# Circulation in a ground state

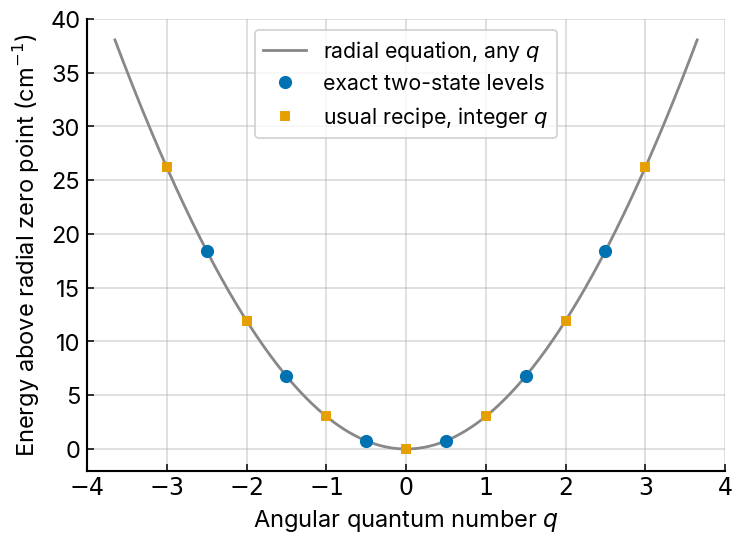

Two electronic states meet at a conical intersection, and the lower energy surface forms a circular trough around it. The nuclei, with model mass $M$, move along this trough at angle $\phi$ and radius $\rho$. Their wavefunction varies as $e^{iq\phi}$. On each circuit the real electronic state changes sign, so the nuclear factor must change sign too, and $q$ is half-integer. The blue points, from diagonalizing the full two-state model, obey this rule. The orange squares come from the one-surface equation with the sign change left out.

## Reading a speed from a slope

In the radial equation $q$ enters only through $\hbar^2q^2/2M\rho^2$. Differentiating the energy therefore gives

$$\frac{dE}{dq}=\hbar\left\langle\frac{\hbar q}{M\rho^2}\right\rangle=\hbar\,\langle\dot\phi\rangle .$$

The slope of the grey curve is a mean angular velocity. At the lowest orange square it vanishes. At the two lowest blue points it does not: these degenerate ground states carry currents round the trough in opposite directions.

How fast is the circulation? Near its minimum the curve is almost a parabola, and a parabola's tangent at the midpoint of an interval is parallel to the chord across it. The squares at $q=0$ and $q=1$ thus supply the slope at the blue point between them. Read their height difference $s$ in cm$^{-1}$. The number of circuits per second is $cs$, with $c=3.0\times10^{10}$ cm s$^{-1}$, and its inverse is about 11 ps.

The same construction at $q=\tfrac52$, with the squares on either side, gives a little over 2 ps.

## What circulates

Each state is stationary, so its probability density stays fixed while the current flows. The motion is a distortion passing round the trough, not a rotation of the molecule in space. An equal superposition of the $q=\pm\tfrac12$ states is a standing wave with no net circulation, at the same energy.